# Separating two models with the same ordering temperature

A model bcc alloy orders into the B2 structure, in which unlike atoms are neighbours. Let $W$ be the energy gained per unlike bond, relative to the mean of the two like bonds. At $x=0.5$, two explanations give the same $T_c$: Bragg-Williams theory, which ignores neighbour correlations, with a weaker $W$, and the pair approximation with a stronger one. Which measurement would separate them?

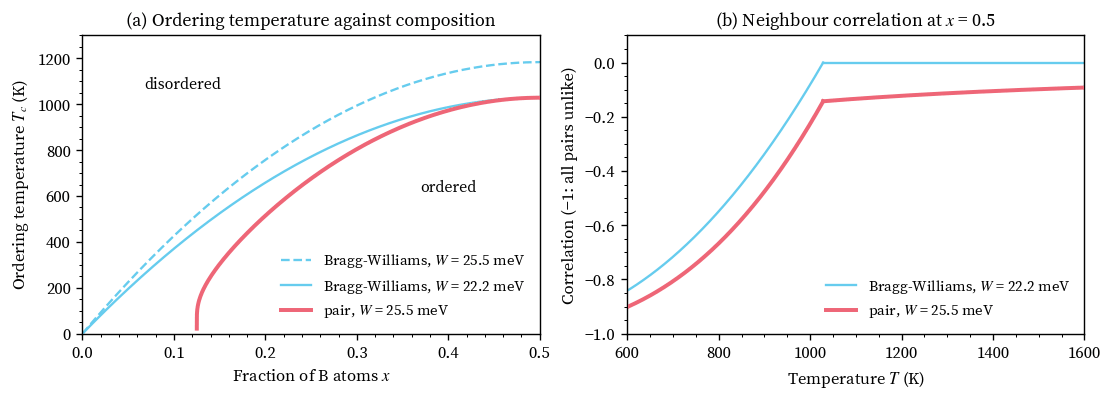

**Derivation.** Let $\alpha$ be the normalised neighbour correlation in the disordered alloy. The pair approximation neglects closed rings of bonds, so the correlation across $n$ bonds is $\alpha^n$. With $z=8$ neighbours, $z(z-1)^{n-1}$ sites lie $n$ bonds away. For $\alpha<0$, the response to a field favouring B2 order is proportional to

$$1+\sum_{n\ge1} z(z-1)^{n-1}|\alpha|^n=1+\frac{z|\alpha|}{1-(z-1)|\alpha|}.$$

It diverges at $\alpha=-1/(z-1)=-1/7$, whatever $W$ or $x$.

The probability of a BB pair, $x^2+\alpha x(1-x)$, cannot be negative. Ordering therefore requires $x/(1-x)\ge1/7$, or $x\ge1/8$.

**Test.** Both results can be checked on the salmon curves: the first at the kink in panel (b), the second at the foot of the curve in panel (a).

**Plan.** One option is to measure $T_c$ at $x=0.2$ and $x=0.5$. Bragg-Williams theory has $T_c\propto Wx(1-x)$, so the ratio is $0.16/0.25=0.64$ for both blue curves. Divide the two salmon heights to get the competing prediction. This test assumes a constant $W$, however; a composition-dependent $W$ could imitate either ratio.

The safer experiment needs only the $x=0.5$ alloy. Hold it just above $T_c$ and extract $\alpha$ from diffuse scattering. Bragg-Williams theory predicts zero for every $W$, so refitting $W$ cannot rescue it if a clear negative correlation appears. The salmon curve's slow decay to the right of the kink also leaves a wide temperature window for the measurement.